Filling law for indium pile-up at a gate-oxide interface

Model and result

Silicon fills the half-space x > 0 and a gate oxide fills x < 0. During an anneal at a constant 950 °C, C(x,t) is the concentration of indium in the silicon, Cₛ(t) is its limit as x → 0, and Q(t) is the dose trapped at the interface, in atoms per unit area. The model has four premises.

P1. Indium moves in the silicon by Fick diffusion along x with a constant diffusivity D > 0, without drift, clustering or bulk traps, and C is bounded.

P2. The interface is stationary and passes no indium into the oxide.

P3. The interface is in linear local equilibrium with the adjacent silicon: Q = hCₛ for t > 0, with a constant length h > 0.

P4. At t = 0 the concentration is C₀ at every x > 0, and the interface is empty: Q → 0 as t → 0.

The flux along +x is −D ∂C/∂x, so the flux into the interface is +D ∂C/∂x. P1 and P2 then give

∂C/∂t = D ∂²C/∂x² for x > 0,   (1)

dQ/dt = D ∂C/∂x at x = 0.   (2)

By P3 and P4, Cₛ starts from zero, although C starts from C₀ at every positive depth.

Define the time τ = h²/D, the scaled diffusion length z = √(Dt)/h = √(t/τ), the filled fraction θ = Cₛ/C₀ and the unfilled fraction g = 1 − θ. With erfc z = (2/√π) ∫ exp(−u²) du taken from z to ∞, the result to be derived is g = exp(z²) erfc z, that is

Cₛ/C₀ = 1 − exp(Dt/h²) erfc(√(Dt)/h),   Q = hCₛ.   (3)

Route 1: Laplace transform and contour inversion

Step 1: solve in the bulk. Let c(x,s) = ∫₀^∞ exp(−st) C(x,t) dt for Re s > 0. Square roots of s take the principal branch, cut along the negative real axis. With P4, equation (1) becomes sc − C₀ = D ∂²c/∂x², whose solution bounded at large x is

c = C₀/s + A exp(−x√(s/D)).   (4)

Step 2: fix A. Because the interface starts empty, the transform of dQ/dt is s times the transform of Q, which by P3 is sh c(0,s). Equation (2) becomes

h(C₀ + sA) = −A√(Ds),

so A = −C₀/(s + √(s/τ)). Since C₀/s is the transform of the constant C₀, the transform of g is −A/C₀:

G(s) = 1/(s + √(s/τ)) = 1/[√s (√s + 1/√τ)].   (5)

Step 3: fold the contour. For t > 0, g is the Bromwich integral of exp(st) G(s)/(2πi) along a vertical line in Re s > 0. On the principal branch Re √s ≥ 0, so G has no pole and obeys both |G| ≤ 1/|s| and |G| ≤ √(τ/|s|). By the first bound and Jordan's lemma, large arcs in the left half-plane contribute nothing in the limit. By the second, a circle of radius ε around the origin contributes a term that vanishes as √ε. The line can therefore be folded onto the cut, running in from −∞ along the lower side and back out along the upper side.

Put s = −y²/τ with y > 0. Then √(s/τ) = ±iy/τ on the upper and lower sides, where G takes the values G₊ = τ/(−y² + iy) and G₋ = τ/(−y² − iy). Their difference is

G₋ − G₊ = 2iτ/[y(1 + y²)].

Multiplying by exp(−z²y²)/(2πi) and by the line element 2y dy/τ, and integrating, gives

g = (2/π) ∫₀^∞ exp(−z²y²)/(1 + y²) dy.   (6)

Step 4: evaluate the integral. Multiply (6) by exp(−z²) and differentiate with respect to z. The factor 1 + y² cancels and leaves a Gaussian integral:

d[exp(−z²) g]/dz = −(4z/π) ∫₀^∞ exp(−z²(1 + y²)) dy = −(2/√π) exp(−z²).

The product exp(−z²) g vanishes as z → ∞, so integration from z to ∞ gives exp(−z²) g = erfc z. This is (3).

Equation (6) also shows that g falls monotonically from 1 to 0, so Q rises to the final dose hC₀. Inserting 1 − y² < 1/(1 + y²) < 1 into (6) gives

[1 − 1/(2z²)]/(√π z) < g < 1/(√π z).   (7)

At long times the unfilled fraction therefore decays as the power law h/√(πDt).

Route 2: superposition, atom count and iteration

Step 1: build the profile from steps. The function erfc(x/(2√(Dt))) solves (1), starts from zero at every x > 0 and equals 1 at x = 0. It is thus the response to a unit step of the boundary concentration. Integration by parts gives ∫₀^∞ erfc u du = 1/√π, so this response holds a dose 2√(Dt/π).

Treat Cₛ(t) as an unknown boundary history: a drop from C₀ to zero at t = 0, followed by increments (dCₛ/dt′) dt′ at later times t′. Duhamel's principle adds the responses:

C₀ − C(x,t) = C₀ erfc(x/(2√(Dt))) − ∫₀ᵗ (dCₛ/dt′) erfc(x/(2√(D(t − t′)))) dt′.   (8)

Step 2: count atoms. By P2 and P4, the trapped dose equals the dose missing from the silicon, Q = ∫₀^∞ (C₀ − C) dx. Integrating (8) over x gives

Q = 2C₀√(Dt/π) − 2√(D/π) ∫₀ᵗ (dCₛ/dt′) √(t − t′) dt′.

Integrate the last term by parts. The boundary terms vanish, because Cₛ is zero at t′ = 0 and the square root is zero at t′ = t. Writing 2√t as ∫₀ᵗ dt′/√(t − t′) then combines the two terms:

Q = √(D/π) ∫₀ᵗ [C₀ − Cₛ(t′)]/√(t − t′) dt′.   (9)

Step 3: close the equation. Define the linear operation

K[f](t) = (1/√(πτ)) ∫₀ᵗ f(t′)/√(t − t′) dt′.

Setting Q = hC₀θ in (9) gives θ = K[g], or

g = 1 − K[g].   (10)

Step 4: iterate. Let pₙ = zⁿ/Γ(1 + n/2) for n = 0, 1, 2, …, where Γ is the gamma function, so that p₀ = 1, p₁ = 2z/√π and p₂ = z². The substitution t′ = vt turns K[pₙ] into a beta integral:

∫₀¹ v^(n/2) (1 − v)^(−1/2) dv = √π Γ(1 + n/2)/Γ(3/2 + n/2).

Hence K[pₙ] = pₙ₊₁. Substituting (10) into itself repeatedly gives

g = p₀ − p₁ + … + (−1)ᵐ⁻¹ pₘ₋₁ + (−1)ᵐ Kᵐ[g].

If |g| ≤ M between times 0 and t, the positive kernel gives |Kᵐ[g]| ≤ M Kᵐ[1] = M pₘ. The ratio pₘ₊₂/pₘ = z²/(1 + m/2) tends to zero as m grows, so the remainder vanishes and the series converges for every z:

g = Σ (−z)ⁿ/Γ(1 + n/2), summed over n ≥ 0.   (11)

The convergence is uniform on finite time intervals, so K may be applied term by term, which confirms that (11) solves (10).

Step 5: sum the series. The recurrence of the gamma function gives dpₙ/dz = 2z pₙ₋₂ for n ≥ 2, while dp₁/dz = 2/√π. Differentiating (11) term by term therefore yields

dg/dz = 2zg − 2/√π, with g = 1 at z = 0.   (12)

With the integrating factor exp(−z²), integration from 0 to z gives exp(−z²) g = 1 − (2/√π) ∫ exp(−u²) du over that range, which is erfc z. This is again (3).

Since g is positive, θ = K[g] is positive too. Then θ = p₁ − K[θ] lies below p₁, and inserting this bound under K gives

2z/√π − z² < θ < 2z/√π.   (13)

At short times Q therefore approaches 2C₀√(Dt/π), which is independent of h. By (9), this is the dose collected by a perfect sink, meaning a boundary held at Cₛ = 0.

What each route assumes

Both routes rest on P1 to P4, and these premises are the range of validity of (3).

Route 1 uses the atom balance in its local form (2). It needs the linearity of P3 and the constancy of h at the outset, to turn (2) into an algebraic equation for A. It assumes that the transform can be interchanged with the x derivatives and with the limit x → 0. Its inversion assumes that g is bounded and continuously differentiable for t > 0.

Route 2 uses the atom balance in its global form, which is (2) integrated over time when the gradient vanishes at infinite depth. It relies on the linearity of (1) and on the uniqueness theorem for bounded solutions with given initial and boundary values. It assumes that dCₛ/dt is integrable, so that Cₛ is the sum of its increments. P3 enters through the starting value Cₛ = 0 and in Step 3, so (9) also holds for other trapping laws under which Cₛ starts from zero and has an integrable derivative. The iteration assumes that g is bounded on finite intervals, and it proves uniqueness in that class.

The regularity assumed by both routes can be checked on the full profile. With ξ = x/(2√(Dt)) and g(u) = exp(u²) erfc u, substitution shows that

C = C₀ [1 − exp(−ξ²) g(z + ξ)]   (14)

satisfies (1), (2) and P4 and reduces to (3) at x = 0. This profile is smooth for t > 0 and lies between 0 and C₀. Its gradient is

∂C/∂x = (C₀/h) exp(−ξ²) [1/(√π z) − g(z + ξ)],

which vanishes at infinite depth and, by (7), lies between 0 and C₀/√(πDt). That bound is integrable at t = 0. It justifies passing the gradient at x = 0 through the transform in Route 1 and, through (2), makes dCₛ/dt integrable in Route 2.

Numbers for the model at 950 °C

Take an initial indium concentration C₀ = 10¹⁸ cm⁻³, an assumed diffusivity D = 5 × 10⁻¹⁵ cm²/s and an assumed length h = 10 nm. The temperature enters through D and h, and the results below belong to this model. The time scale is τ = 200 s and the final dose is hC₀ = 1.00 × 10¹² cm⁻². Equation (3) gives:

t = 1 s:  z = 0.0707,  Cₛ/C₀ = 0.0750,  Q = 7.50 × 10¹⁰ cm⁻²
t = 10 s:  z = 0.224,  Cₛ/C₀ = 0.210,  Q = 2.10 × 10¹¹ cm⁻²
t = 60 s:  z = 0.548,  Cₛ/C₀ = 0.408,  Q = 4.08 × 10¹¹ cm⁻²
t = 600 s:  z = 1.73,  Cₛ/C₀ = 0.713,  Q = 7.13 × 10¹¹ cm⁻²
t = 3600 s:  z = 4.24,  Cₛ/C₀ = 0.870,  Q = 8.70 × 10¹¹ cm⁻²

The interface reaches half of its final dose at z = 0.769, after 118 s, and nine tenths at z = 5.55, after 6170 s. The ratio of these times is 52.2, and it is independent of D, h and C₀ because θ is a function of z alone.

The plot below shows the filled fraction θ from (3) against the anneal time for τ = 200 s, together with the perfect-sink form 2z/√π, cut off at 1, and the long-time form 1 − 1/(√π z), cut off at 0. The full result follows the first at short times and the second at long times, and it always lies between them, as (13) and (7) require. Near half filling, at t = 118 s, neither form is accurate.

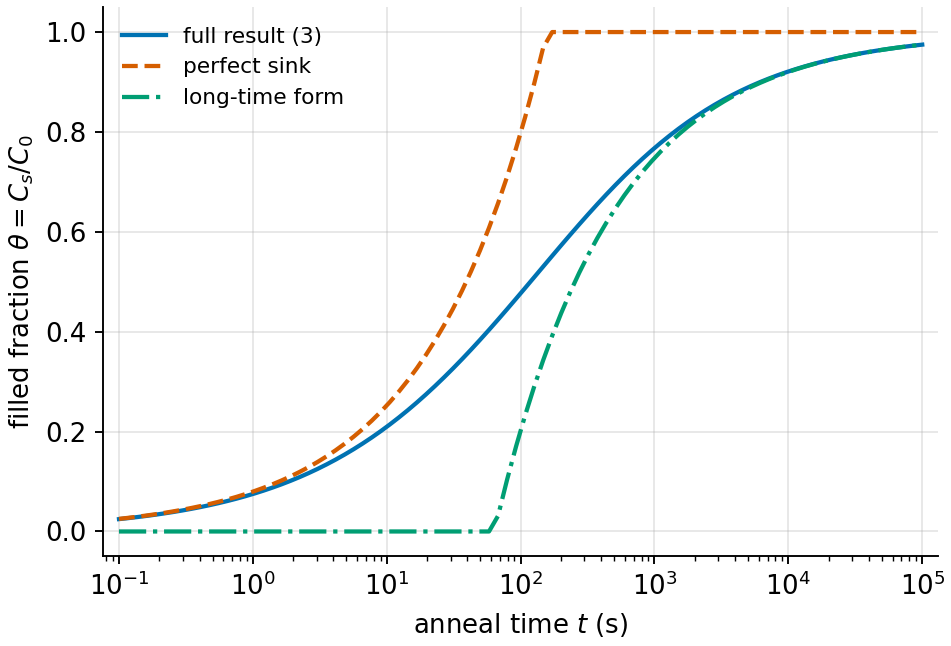

